Effective ionisation coefficient with one metastable level

A metastable atom stores part of the energy needed for ionisation, so an electron can ionise the gas in two steps: ground state to metastable level, then metastable level to ion. In a global model both routes combine into one coefficient,

K_eff = K_iz + K_gm K_mi / (K_mi + K_q + ν_w/n_e).

This page derives it from the particle balance of the metastable atoms, finds its dependence on electron density, and evaluates it for one model plasma.

1. Premises and conventions

Densities. n_e, n_g and n_m are the number densities of electrons, ground-state atoms and metastable atoms. Each is uniform over the plasma volume V. The volume average of a product such as n_e n_g is therefore the product of the averages.

Charge. The plasma is electropositive: there are no negative ions, and the positive ions are singly charged. Quasineutrality then gives n_i = n_e. Each ionisation event makes one new electron and one new ion.

Rate coefficients. For an electron process with cross section σ(v), the coefficient is K = ⟨σ v⟩, averaged over the electron velocity distribution. It has the unit m³/s, and n_e K is the event frequency for one target atom. The normalised velocity distribution is given and does not change with n_e, so the coefficients below are constants when n_e varies:

K_iz: ionisation of a ground-state atom.
K_gm: production of a metastable atom from a ground-state atom, including excitation to higher levels that radiate down to the metastable level before another collision.
K_mi: ionisation of a metastable atom.
K_q: electron quenching, meaning every electron collision that takes a metastable atom to the ground state, directly or through a radiating level. An excursion that returns to the metastable level is not counted as a loss.

Wall loss. Metastable atoms reach the walls at the total rate ν_w n_m V and return as ground-state atoms. The frequency ν_w is independent of n_e.

Closure. The metastable level does not radiate. All other gains and losses of metastable atoms are set to zero. All coefficients and ν_w are positive.

2. Balance of the metastable atoms

The number of metastable atoms in the plasma is n_m V. Production minus the three losses gives

d(n_m V)/dt = V n_e n_g K_gm − V n_e n_m K_mi − V n_e n_m K_q − V ν_w n_m.

V is constant, so division by V leaves

dn_m/dt = n_e n_g K_gm − [n_e (K_mi + K_q) + ν_w] n_m.   (1)

The bracket is the total loss frequency of one metastable atom. Its inverse is the mean lifetime

τ = 1 / [n_e (K_mi + K_q) + ν_w].   (2)

For fixed n_e and n_g, equation (1) is linear with constant coefficients. Its solution is

n_m(t) = n_e n_g K_gm τ + [n_m(0) − n_e n_g K_gm τ] exp(−t/τ).   (3)

Since τ is positive, the exponential decays and every initial density tends to the same steady value. Setting dn_m/dt = 0 in (1) gives this value directly:

n_m = n_e n_g K_gm / [n_e (K_mi + K_q) + ν_w].

Dividing numerator and denominator by n_e, and then both sides by n_g, gives the population ratio

r = n_m/n_g = K_gm / (K_mi + K_q + ν_w/n_e).   (4)

3. From the population to the coefficient

Let G be the number of ionisation events per volume and time. Ground-state and metastable atoms both contribute:

G = n_e n_g K_iz + n_e n_m K_mi.   (5)

The effective coefficient is defined per electron and per ground-state atom:

G = n_e n_g K_eff.   (6)

Equating (5) and (6) and dividing by n_e n_g gives K_eff = K_iz + r K_mi. With (4),

K_eff = K_iz + K_gm K_mi / (K_mi + K_q + ν_w/n_e).   (7)

This is the stated result. The second term is the stepwise term, written K_step below.

4. A check by following one atom

The same term follows from the fate of a single metastable atom. It survives for a time t with probability exp(−t/τ), and while it survives it is ionised at the frequency n_e K_mi. The probability that its life ends in ionisation is

P_i = ∫₀^∞ n_e K_mi exp(−t/τ) dt = n_e K_mi τ = K_mi / (K_mi + K_q + ν_w/n_e).   (8)

The probabilities of quenching and wall loss are n_e K_q τ and ν_w τ. By (2), the three probabilities add to 1.

In the steady state, metastable atoms are produced at the rate n_e n_g K_gm per volume, and the fraction P_i of them is ionised. The stepwise term is therefore K_gm P_i, in agreement with (7). Since P_i is less than 1, K_step is less than K_gm: each production event yields at most one stepwise ionisation.

5. Dependence on electron density

Define the density at which electron collisions and the walls remove metastable atoms at equal rates:

n_h = ν_w / (K_mi + K_q).   (9)

Define also the coefficient without wall loss:

K_sat = K_gm K_mi / (K_mi + K_q).   (10)

Factoring K_mi + K_q out of the denominator in (7) gives

K_step = K_sat / (1 + n_h/n_e) = K_sat s/(1 + s), with s = n_e/n_h.   (11)

Three consequences follow.

Low density. As s → 0, K_step/n_e → K_sat/n_h = K_gm K_mi/ν_w. The stepwise term starts linearly in n_e, because wall loss then sets the lifetime.

High density. As s → ∞, K_step → K_sat. Production and loss of metastable atoms are then both proportional to n_e, so their ratio no longer depends on it.

Between the limits. The logarithmic slope is

d ln K_step / d ln n_e = 1/(1 + s).   (12)

It falls continuously from 1 to 0. At n_e = n_h the slope is 1/2 and K_step is half of K_sat. The ratio of the initial linear law to the full expression is 1 + s, which is the factor by which the linear law overestimates K_step.

The linear rise belongs to the coefficient. The stepwise ionisation rate per volume contains the further factor n_e in (6). At fixed n_g it therefore starts as n_e² and becomes proportional to n_e at saturation.

6. Use at a given gas pressure

The coefficient in (7) multiplies the ground-state density. A pressure gives the total neutral density instead. Let p be the pressure of the neutral atoms, treated as an ideal gas at temperature T_g, with all neutral atoms in the ground state or the metastable level. Then

N = n_g + n_m = p/(k_B T_g).   (13)

With n_m = r n_g this gives

n_g = N/(1 + r),   n_m = r N/(1 + r).   (14)

Inserting n_g in (6) gives

G = n_e N K_eff/(1 + r).   (15)

The divisor 1 + r accounts for the atoms that have left the ground state. Using N in place of n_g in (6) would overestimate G by this factor.

The result enters the ion balance as follows. Let ν_i be the ion loss frequency to the walls, with no ion loss in the volume. A steady state requires G = ν_i n_i. With n_i = n_e and (6), this becomes

n_g K_eff = ν_i.   (16)

The explicit factors n_e have cancelled, but n_e remains inside K_eff through the ratio ν_w/n_e.

7. Numerical illustration

Take a plasma with krypton as process gas at a neutral pressure of 0.05 Torr and an electron density of 3 × 10¹⁷ m⁻³. The remaining inputs are assumed parameters of a model with one metastable level:

T_g = 400 K
K_iz = 2 × 10⁻¹⁷ m³/s
K_gm = 10⁻¹⁶ m³/s
K_mi = 10⁻¹³ m³/s
K_q = 2 × 10⁻¹³ m³/s
ν_w = 1000 s⁻¹

The results below therefore belong to this model and are not measured properties of krypton.

Step 1: the regime. Equation (9) gives n_h = 3.33 × 10¹⁵ m⁻³, so s = 90. The electron density lies above n_h, and electron collisions remove more metastable atoms than the walls do. The mean lifetime from (2) is τ = 1.10 × 10⁻⁵ s.

Step 2: the coefficient. The saturated value from (10) is K_sat = 3.33 × 10⁻¹⁷ m³/s. Equation (11) gives K_step = 3.30 × 10⁻¹⁷ m³/s, a fraction 0.989 of the saturated value. Adding the direct term,

K_eff = 5.30 × 10⁻¹⁷ m³/s.

The stepwise route supplies a fraction 0.622 of the ionisation and exceeds the direct route. The initial linear law would overestimate K_step by a factor of 91.

The stepwise term overtakes the direct term at an electron density of 5.00 × 10¹⁵ m⁻³, slightly above n_h. The plot shows K_eff and K_step against n_e, with K_iz, K_gm, K_mi, K_q and ν_w held at the values listed above. K_eff rises from nearly K_iz at low density and levels off at high density, where K_step saturates.

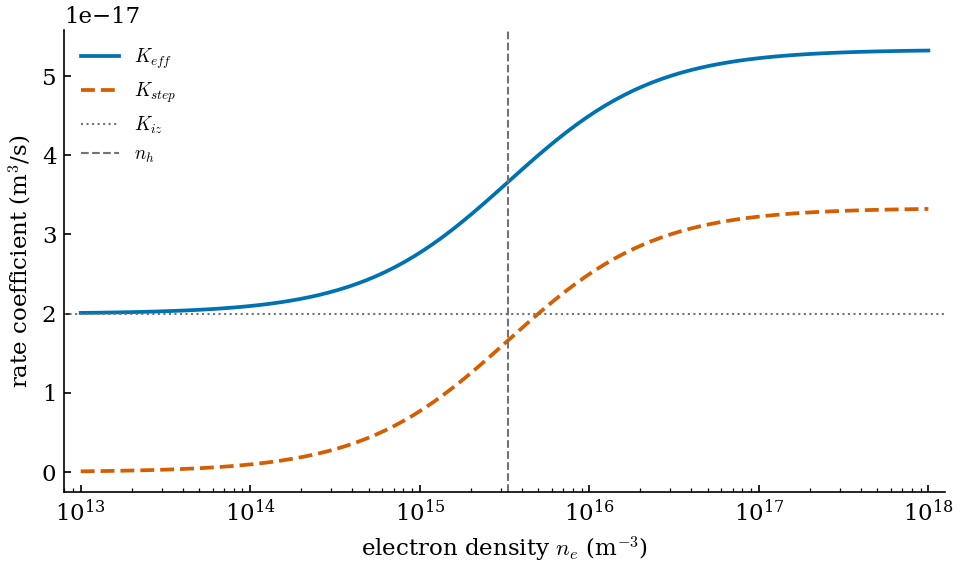

Step 3: the densities. Equation (13) gives N = 1.21 × 10²¹ m⁻³, and (4) gives r = 3.30 × 10⁻⁴. The metastable density from (14) is n_m = 3.98 × 10¹⁷ m⁻³.

Step 4: the ionisation rate. Equation (15) gives G = 1.92 × 10²² m⁻³ s⁻¹. By (16), a steady ion balance in this model requires an ion loss frequency ν_i = 6.39 × 10⁴ s⁻¹.